\section*{Efficiency limit of a transit-time diode: a GaAs TUNNETT model}

\subsection*{1. The diode and its conventions}

A TUNNETT is a diode in which a thin tunnelling layer injects carriers into a drift layer. Take a plane diode of area $A$ whose drift layer runs from $x=0$, the injection plane, to $x=W$, the collecting contact. The premises are these.

\begin{itemize}
\item The terminal voltage is $V(t)=V_0+V_1\sin\omega t$, with $V_0>0$ and $V_1>0$. Positive voltage drives the carriers towards $+x$.
\item Once per period $2\pi/\omega$ a thin sheet of carriers, with charge of magnitude $Q$, starts from $x=0$ at the phase $\omega t=\varphi$.
\item The sheet drifts at constant speed $v$. Its transit angle is $\theta=\omega W/v$, with $0<\theta\le 2\pi$, so a sheet has arrived by the time the next one starts.
\item The injection layer has a thickness that is neglected beside $W$. It holds a constant voltage $V_A$. The drift layer holds the mean voltage $V_D$ and the whole alternating voltage, so $V_0=V_A+V_D$.
\item A lossless bias network lets the dc source supply power at zero frequency and lets the load take power at $\omega$.
\end{itemize}

The efficiency $\eta$ is the energy delivered to the load per period divided by the energy drawn from the dc source per period. A negative $\eta$ means that the diode absorbs alternating power.

\textbf{Predict.} Should the sheet travel while $\sin\omega t$ is positive or while it is negative, if the diode is to feed the load?

\textbf{Answer.} Negative. The current then flows against the alternating voltage, and the alternating part of the product of current and voltage is negative, which means power leaving the diode. Both derivations below turn this statement into a formula.

\subsection*{2. First derivation: the induced current}

The Ramo theorem, for quasi-static fields between plane electrodes, gives the terminal current as
\begin{equation}
i(t)=\frac{Qv}{W}+C\frac{dV}{dt}\qquad\text{for } \varphi<\omega t<\varphi+\theta ,
\label{eq:ramo}
\end{equation}
where $C$ is the constant capacitance between the electrodes. For the rest of the period the first term is zero. Fixed charges do not move and add nothing.

\textbf{Predict.} Does the capacitive term change the energy balance over a period?

\textbf{Answer.} No. The product $V\,dV/dt$ is the time derivative of $V^2/2$, and $V$ returns to its starting value after a period. The capacitive current also has zero mean. The first term of \eqref{eq:ramo} is left.

Since $v/W=\omega/\theta$, that term is a rectangular current of height $Q\omega/\theta$ and duration $\theta/\omega$. It carries the charge $Q$ per period, so the dc source supplies
\begin{equation}
E_0=QV_0 .
\label{eq:dc}
\end{equation}
The energy delivered to the load is minus the energy absorbed from the alternating voltage:
\begin{equation}
E_1=-\int_{\varphi/\omega}^{(\varphi+\theta)/\omega}\frac{Q\omega}{\theta}\,V_1\sin\omega t\;dt .
\label{eq:e1}
\end{equation}

\textbf{Predict.} Carry out the integral before reading on, and watch the sign.

\textbf{Answer.} The integral of $\sin\omega t$ is $-\cos\omega t/\omega$, and the leading minus sign makes it positive:
\begin{equation}
E_1=QV_1\,\frac{\cos(\varphi+\theta)-\cos\varphi}{\theta}.
\label{eq:e1result}
\end{equation}
Division by \eqref{eq:dc} gives the result:
\begin{equation}
\boxed{\;\eta=\frac{V_1}{V_0}\,M(\varphi,\theta),\qquad
M(\varphi,\theta)=\frac{\cos(\varphi+\theta)-\cos\varphi}{\theta}\;}
\label{eq:eta}
\end{equation}

\subsection*{3. Second derivation: the heat left by the carriers}

This route never asks for the waveform of the terminal current. It follows the sheet through the diode, adds up the work done on it, and finds the load energy as what remains of the dc energy.

Let $\mathcal F(x,t)$ be the force per unit of carrier charge, counted positive towards $+x$. With a constant permittivity $\epsilon$ the fields superpose, and $\mathcal F$ has three parts:
\begin{itemize}
\item a static part, whose integral over the drift layer is $V_D$;
\item the alternating part $V_1\sin\omega t/W$;
\item the part caused by the sheet itself, with zero voltage across the layer.
\end{itemize}

\textbf{Predict.} The sheet induces charges on both electrodes, and these pull on it. Does this pull do net work over the full transit?

\textbf{Answer.} Let the sheet be at $x=X$ and let $\sigma=Q/A$. Its own field is $\mathcal F_-$ behind it and $\mathcal F_+$ ahead of it. Gauss's law and zero voltage require
\begin{equation}
\mathcal F_+-\mathcal F_-=\frac{\sigma}{\epsilon},\qquad
\mathcal F_-X+\mathcal F_+(W-X)=0 .
\end{equation}
The solution is
\begin{equation}
\mathcal F_-=-\frac{\sigma}{\epsilon}\left(1-\frac{X}{W}\right),\qquad
\mathcal F_+=\frac{\sigma}{\epsilon}\,\frac{X}{W}.
\label{eq:self}
\end{equation}
The force on a thin sheet is given by the mean of the two sides, and its work per unit charge is
\begin{equation}
\int_0^W\frac{\mathcal F_-+\mathcal F_+}{2}\,dX
=\frac{\sigma}{\epsilon}\int_0^W\left(\frac{X}{W}-\frac12\right)dX=0 .
\label{eq:selfwork}
\end{equation}
The pull is backward in the first half of the layer and forward in the second half, and the two contributions cancel.

Now add the work. The injection layer contributes $QV_A$ and the static drift field $QV_D$. The sheet passes the position $x$ at the phase $\varphi+\theta x/W$, so the total is
\begin{equation}
H=Q(V_A+V_D)+\frac{QV_1}{W}\int_0^W\sin\!\left(\varphi+\frac{\theta x}{W}\right)dx .
\end{equation}
The integral gives
\begin{equation}
H=QV_0+QV_1\,\frac{\cos\varphi-\cos(\varphi+\theta)}{\theta}.
\label{eq:heat}
\end{equation}
Take all this work to end as heat in the diode and its contacts.

\textbf{Predict.} What closes the balance?

\textbf{Answer.} In a periodic state the stored field energy is the same at the beginning and end of a period. One charge $Q$ passes through the dc source per period, so the source supplies $QV_0$. Energy conservation then reads
\begin{equation}
QV_0=H+E_1,\qquad
\eta=1-\frac{H}{QV_0}.
\end{equation}
Inserting \eqref{eq:heat} gives \eqref{eq:eta} again. A diode that feeds its load is one whose carriers leave less heat than $QV_0$.

\subsection*{4. Reading the limit}

\textbf{Predict.} For a fixed transit angle, which injection phase is best?

\textbf{Answer.} The difference of cosines can be written as a product:
\begin{equation}
M(\varphi,\theta)=-\sin\!\left(\varphi+\frac{\theta}{2}\right)\frac{\sin(\theta/2)}{\theta/2}
\;\le\;\frac{\sin(\theta/2)}{\theta/2}.
\label{eq:ceiling}
\end{equation}
Equality holds at $\varphi=3\pi/2-\theta/2$, when the middle of the transit falls on the trough of the voltage. For $\theta=\pi$ this phase is $\varphi=\pi$, and $M=2/\pi$.

\paragraph{Injection at $\varphi=\pi$.} Here $M=(1-\cos\theta)/\theta$. Setting its derivative to zero for $0<\theta<2\pi$ gives
\begin{equation}
\tan\frac{\theta}{2}=\theta .
\end{equation}
The root is $\theta=0.742\,\pi$, where $M=0.725$. It is the maximum for this phase: the derivative has the sign of $\theta\cos(\theta/2)-\sin(\theta/2)$, which is positive below the root and negative above it.

\paragraph{Injection at $\varphi=\pi/2$.} The TUNNETT model takes the tunnelling pulse to start at the crest of the voltage. Then
\begin{equation}
M\!\left(\frac{\pi}{2},\theta\right)=-\frac{\sin\theta}{\theta}.
\label{eq:tunnett}
\end{equation}

\textbf{Predict.} What does a drift layer with $\theta=\pi$ deliver now?

\textbf{Answer.} Nothing. The sheet spends a quarter period in the positive half-cycle and a quarter period in the negative one, and the two contributions cancel. Extending the transit to $\theta=3\pi/2$ adds the rest of the negative half-cycle and gives $M=2/(3\pi)$.

\textbf{Predict.} Is $3\pi/2$ the best angle for this phase?

\textbf{Answer.} Not quite. A longer transit collects more of the negative half-cycle but lowers the current $Q\omega/\theta$. The derivative of \eqref{eq:tunnett} is
\begin{equation}
\frac{d}{d\theta}\left(-\frac{\sin\theta}{\theta}\right)=\frac{\sin\theta-\theta\cos\theta}{\theta^2}.
\end{equation}
It vanishes between $\pi$ and $3\pi/2$ at $\theta=1.43\,\pi$. The numerator has the derivative $\theta\sin\theta$, which is negative for $\pi<\theta<2\pi$, so there is one root in that range and it is a maximum. For $\theta<\pi$ the value of $M$ is negative.

Injection at the crest delivers power only for $\pi<\theta<2\pi$, and its maximum $M=0.217$ lies far below the maximum 0.725 for injection at $\varphi=\pi$. The curves show $M$ against the transit angle for these two fixed phases, together with the ceiling from \eqref{eq:ceiling}, for which the phase is chosen anew at each $\theta$. The curve for $\varphi=\pi$ touches the ceiling at $\theta=\pi$.

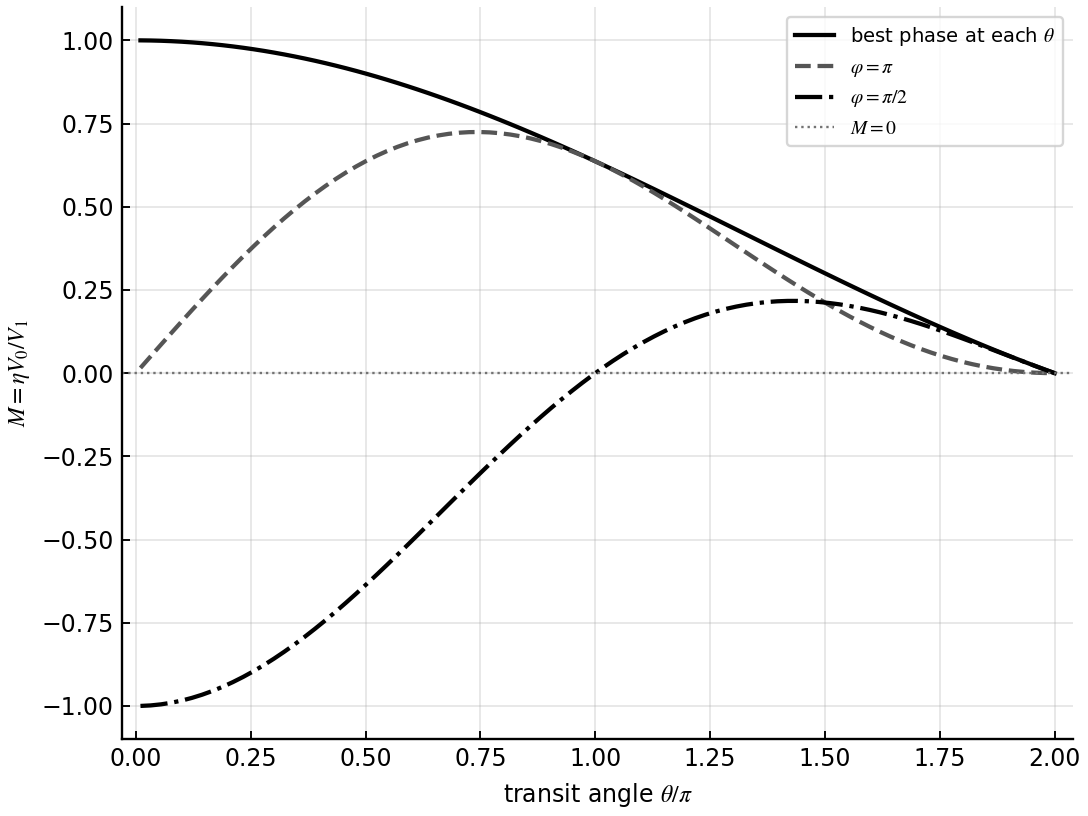

\begin{center}
\begin{tabular}{lll}
$\varphi$ & $\theta$ & $M=\eta V_0/V_1$\\
\hline
$\pi$ & $\pi$ & $2/\pi=0.637$\\
$\pi$ & $0.742\,\pi$ & $0.725$\\
$\pi/2$ & $3\pi/2$ & $2/(3\pi)=0.212$\\
$\pi/2$ & $1.43\,\pi$ & $0.217$
\end{tabular}
\end{center}

\paragraph{The voltage ratio.} Suppose the drift voltage may not fall below $V_D/2$. The largest amplitude is then $V_1=V_D/2$, and
\begin{equation}
\eta=\frac{1}{\pi}\,\frac{V_D}{V_A+V_D}\quad(\varphi=\theta=\pi),
\qquad
\eta=\frac{1}{3\pi}\,\frac{V_D}{V_A+V_D}\quad\left(\varphi=\frac{\pi}{2},\ \theta=\frac{3\pi}{2}\right).
\label{eq:final}
\end{equation}
At equal voltages the second efficiency is one third of the first.

\subsection*{5. A model at 100 GHz}

Assume a drift speed of 100000 m/s, an injector voltage $V_A=2$ V and a drift voltage $V_D=4$ V. For $\theta=3\pi/2$ the drift layer has the width
\begin{equation}
W=\frac{\theta v}{\omega}=\frac{3v}{4f}=750\ \text{nm},
\end{equation}
with $f=\omega/2\pi$. With $V_1=V_D/2$, equation \eqref{eq:final} gives $\eta=7.07\,\%$. The better angle $1.43\,\pi$ raises this to $7.24\,\%$.

\textbf{Predict.} Could the sheet's own field reverse the force on carriers somewhere in the layer of width $W$?

\textbf{Answer.} Assume a mean current density $J=1000$ A/cm$^2$ and a uniform static field in the drift layer. Each sheet then has $\sigma=J/f$. With the compiled static dielectric constant of GaAs, 12.87 (300 K, Rakita 2019), the largest backward field in \eqref{eq:self} is $\sigma/\epsilon=8.78$ kV/cm. The smallest forward field from the terminal voltage is $V_D/(2W)=26.7$ kV/cm. The forward field is larger, so the force in this model points towards the collecting contact everywhere and at every instant.

\textbf{Try it.} Keep $f$, $v$, the voltages and $\varphi=\pi/2$, but make the drift layer 600 nm wide. Find $\theta$ and $\eta$.

\textbf{Answer.} The transit angle is $\theta=2\pi fW/v=1.20\,\pi$, and \eqref{eq:tunnett} with $V_1/V_0=V_D/[2(V_A+V_D)]$ gives $\eta=5.20\,\%$.

\subsection*{6. What each route assumes}

Both routes use the premises of Section 1: a sharp pulse, a constant drift speed, a sinusoidal voltage, a thin injector and a transit of at most one period.

The first route adds the Ramo theorem. It needs the terminal current and voltage, but neither the field inside the diode nor the place where the energy is dissipated.

The second route adds energy conservation in a periodic state, superposition of fields with a constant permittivity, and the conversion of all work on the carriers into heat in the diode and its contacts. It needs the field along the path of the sheet and the charge passed per period, but not the waveform of the induced current.